Dear colleague,

The field at a rounded floating-gate edge follows from the edge radius r, the interpoly thickness t and the voltage V. The seven problems below derive it, bound the influence of the flat flanks, and evaluate it for your NOR gate edge of radius 30 nm.

PREMISES AND CONVENTIONS

The edge is straight and nothing varies along it. Its cross-section is a convex quarter circle of radius r that runs tangentially into two flat flanks. The interpoly dielectric has thickness t everywhere, so the control gate above the arc is a concentric arc of radius r + t. The dielectric has one uniform permittivity ε and contains no charge. Both gate surfaces are equipotentials: φ = 0 on the floating gate and φ = V > 0 on the control gate. V is thus the voltage across the dielectric, not the voltage at the control-gate terminal. F denotes the magnitude of the field, ρ the distance from the axis of the arc, and ln the natural logarithm. Two abbreviations recur:

x = t/r and L = ln(1 + t/r) = ln(1 + x).

PROBLEM 1. THE RADIAL FIELD

Find the field between two flat gates a distance t apart. Then find the field between the concentric arcs, assuming that the potential depends on ρ alone.

Solution. Between flat gates the flux density εF is the same at every depth, because there is no charge in the dielectric. The field is therefore uniform, and the voltage is V = F t. This gives the planar reference value

F₀ = V/t.

Between the arcs, take a wedge of opening angle β and length ℓ along the edge. A purely radial field sends no flux through the sides of the wedge. Gauss's law then makes the flux εF(ρ)·βρℓ independent of ρ, so F(ρ) = A/ρ with a constant A. The voltage fixes A:

V = ∫ F dρ from r to r + t = A ln((r + t)/r) = A L.

Hence

F(ρ) = V/(ρL) and φ(ρ) = V ln(ρ/r)/L.

The potential is 0 at ρ = r and V at ρ = r + t, as required. The permittivity has cancelled, so the field depends on the geometry and the voltage alone.

PROBLEM 2. THE ENHANCEMENT FACTOR

Compare the field at the floating-gate surface with F₀. Find also the field at the control gate, and the depth at which the local field equals F₀.

Solution. At ρ = r the field is V/(rL). Dividing by V/t gives the enhancement factor

f = F(r)/F₀ = (t/r)/ln(1 + t/r) = x/L.

At the control gate ρ is larger by the factor 1 + x, and the field is smaller by the same factor:

F(r + t) = F₀ f/(1 + x).

The local field equals F₀ where V/(ρL) = V/t, that is, at

ρ* = t/L = r f.

The enhancement factor is therefore also a ratio of radii. Measured from the floating gate, the depth at which the field has dropped to the planar value is r(f − 1).

PROBLEM 3. SIZE AND TREND OF THE FACTOR

Show that f exceeds 1, that it grows as the edge gets sharper at fixed t, and that

√(1 + x) < f < 1 + x/2 for every x > 0.

Solution. The logarithm has the integral form

1/f = ln(1 + x)/x = ∫ ds/(1 + xs), with s from 0 to 1.

For x > 0 the integrand is below 1 when s > 0, so 1/f < 1 and f > 1. The integrand falls as x grows, so f rises with x. At fixed t a smaller r means a larger x, and hence a larger f.

For the two bounds, write a = L/2. Then 1 + x = exp(2a), and

f = (exp(2a) − 1)/(2a) = exp(a)·sinh(a)/a,
√(1 + x) = exp(a),
1 + x/2 = (exp(2a) + 1)/2 = exp(a)·cosh(a).

For a > 0 the function sinh(a) − a has the positive derivative cosh(a) − 1 and starts from zero, so sinh(a)/a > 1. This is the lower bound. The function a − tanh(a) has the positive derivative tanh²(a) and also starts from zero, so sinh(a)/a < cosh(a). This is the upper bound.

For small x the expansion of the logarithm gives

f = 1 + x/2 − x²/12 + …

so f tends to the planar value 1 when the radius grows at fixed thickness. The upper bound also gives f < 1 + x. The field at the control gate is therefore below F₀, and the radius ρ* = r f lies inside the dielectric.

PROBLEM 4. WHAT THE FLAT FLANKS CHANGE

Problem 1 assumed a purely radial potential. Show that this assumption cannot hold exactly on the quarter arc if the flanks carry the planar potential, and set up the equation for the deviation.

Solution. Let s = ρ − r be the depth along the radial line where the arc meets a flank. The planar potential there is V s/t, whereas the radial solution gives V ln(1 + s/r)/L. The two agree at s = 0 and s = t. Between these points the logarithm, being strictly concave, lies above its chord, so the two potentials differ. The true potential must be continuous, and it therefore departs from this pieced-together form.

To describe the departure inside the sector, use the coordinate u = ln(ρ/r) and the angle θ measured from the middle of the arc. The sector becomes a rectangle:

0 ≤ u ≤ L and −π/4 ≤ θ ≤ π/4.

Since ρ ∂/∂ρ = ∂/∂u, Laplace's equation multiplied by ρ² becomes

∂²φ/∂u² + ∂²φ/∂θ² = 0.

The radial solution is the straight line V u/L. Define the deviation w = φ − V u/L. It obeys the same equation and vanishes on both gates, at u = 0 and u = L. It is driven entirely by its values on the two ends θ = ±π/4.

Those end values can be bounded without solving for the flanks. Far along the flanks the potential tends to the planar one, which lies between 0 and V. The gates are at 0 and V. By the maximum principle, φ lies between 0 and V throughout the dielectric, including the two ends of the sector. There

−V u/L ≤ w ≤ V(1 − u/L).

PROBLEM 5. A BOUND ON THE ERROR AT MID-ARC

Write the true surface field in the middle of the arc as F = F₀ f (1 + δ). Find a bound on |δ| that depends on t/r alone.

Solution. Let W₊ be the bounded solution of Laplace's equation in the rectangle that vanishes on both gates and equals V(1 − u/L) on both ends. Let W₋ be the corresponding solution with end values −V u/L. The sine series of these end values are

1 − u/L = Σ (2/(nπ)) sin(nπu/L),
−u/L = Σ (2(−1)ⁿ/(nπ)) sin(nπu/L),

with n = 1, 2, 3, … and 0 < u < L. Each sine is continued into the rectangle by the factor cosh(nπθ/L)/cosh(nπ²/(4L)), which equals 1 at both ends. For example,

W₊ = V Σ (2/(nπ)) sin(nπu/L) cosh(nπθ/L)/cosh(nπ²/(4L)).

On the boundary w lies between W₋ and W₊, except possibly at corners where the prescribed values jump. The maximum principle for bounded solutions permits a finite number of such points, so W₋ ≤ w ≤ W₊ inside the rectangle. All three functions vanish at u = 0, and their slopes there have the same order.

The surface field is (1/r) ∂φ/∂u at u = 0. Inserting φ = V u/L + w gives δ = (L/V) ∂w/∂u at u = 0, θ = 0. Differentiating the two series gives

2 Σ (−1)ⁿ/cosh(nπ²/(4L)) ≤ δ ≤ 2 Σ 1/cosh(nπ²/(4L)).

The magnitude of the left side is at most the right side. With cosh(y) > exp(y)/2 the sum is bounded by a geometric series:

|δ| < Δ, where Δ = 4/(exp(π²/(4L)) − 1).

The bound shrinks to zero as t/r goes to zero. Solving for L shows that a tolerance η on the mid-arc field is guaranteed if

t/r ≤ exp(π²/(4 ln(1 + 4/η))) − 1.

For η = 1 percent the right side is 0.509. Below this ratio of thickness to radius, the concentric formula gives the mid-arc field of the quarter-round edge within that tolerance.

PROBLEM 6. TOLERANCES AND TWO REMEDIES

Find how the surface field F = V/(rL) responds to small relative changes of r and t. Then find (a) the voltage and (b) the uniform dielectric thickness that would bring it down to the original planar value V/t.

Solution. Since dL/dx = 1/(1 + x), the factor f = x/L obeys

d ln f/d ln x = 1 − x/((1 + x)L) = 1 − f/(1 + x).

Call this number S. By Problem 3, 1 < f < 1 + x, so S lies between 0 and 1. At fixed V and t, the planar field is fixed and x varies as 1/r. At fixed V and r, the planar field varies as 1/t and x varies as t. Hence

d ln F/d ln r = −S,
d ln F/d ln t = −1 + S = −f/(1 + x).

The two exponents add to −1: scaling every length by one factor at fixed voltage divides the field by that factor. A thicker dielectric raises the enhancement factor but lowers the edge field, because the planar reference falls faster than the factor grows.

(a) At unchanged geometry the field is proportional to the voltage. The required voltage is V/f.

(b) At unchanged V and r, a new thickness t′ must satisfy r ln(1 + t′/r) = t. Therefore

t′ = r (exp(t/r) − 1).

The exponential exceeds 1 + t/r, so t′ > t. The bound of Problem 5 applies to the thicker dielectric with L replaced by L′ = ln(1 + t′/r) = t/r.

PROBLEM 7. YOUR NOR GATE EDGE

The edge radius is r = 30 nm. For the model cell, assume an interpoly thickness t = 12 nm and a voltage V = 6 V across it. Find the surface field at the edge, the error bound, the effect of an assumed radius uncertainty of ±3 nm, and the two remedies.

Solution. The ratio and its logarithm are

x = t/r = 0.400,
L = ln(1 + x) = 0.3365.

The enhancement factor is

f = x/L = 1.189.

It lies between the bounds of Problem 3, √(1 + x) = 1.183 and 1 + x/2 = 1.200. The fields are

planar value, V/t: 0.500 V/nm
floating-gate edge, f V/t: 0.594 V/nm
control gate above the edge: 0.425 V/nm

The field at the floating-gate edge is thus 18.9 percent above the planar value. It falls to the planar value at a depth r(f − 1) = 5.66 nm from the floating gate, inside the dielectric.

For the quarter arc with flat flanks, Problem 5 gives Δ = 0.26 percent. This is smaller than the calculated enhancement, so the enhancement at mid-arc is not produced by the radial assumption.

For the radius uncertainty, S = 0.151. The first-order estimate is a change of the edge field by 1.5 percent in either direction. Direct evaluation gives

r = 27 nm: f = 1.209
r = 33 nm: f = 1.172

Because f falls steadily as r grows, every radius in this interval gives a factor between these two values. The relative change of the field is smaller than that of the radius, as S < 1 requires.

Compared with the planar value V/t, the field between concentric arcs is higher at the floating-gate edge and lower at the control gate above it, and both differences shrink as the radius grows. The two fields are plotted against r at fixed t = 12 nm and V = 6 V, with your edge radius of 30 nm marked.

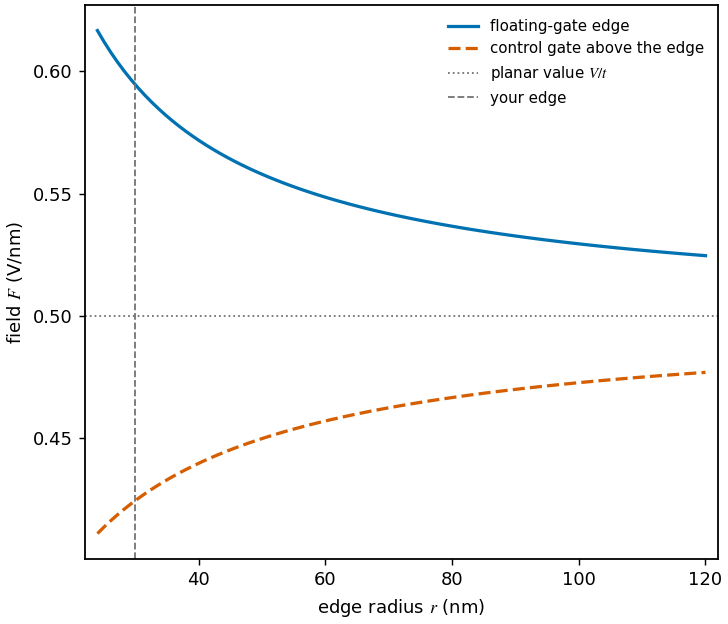

The first remedy lowers the voltage across the dielectric to V/f = 5.05 V. The second keeps the voltage and thickens the dielectric uniformly to t′ = 14.8 nm. Either brings the concentric edge field back to 0.500 V/nm. For the thicker dielectric the mid-arc bound is 0.84 percent.

For your radius and the assumed thickness, the edge field is therefore 1.19 times the planar field. This factor does not depend on the assumed voltage; the fields in V/nm scale in proportion to it.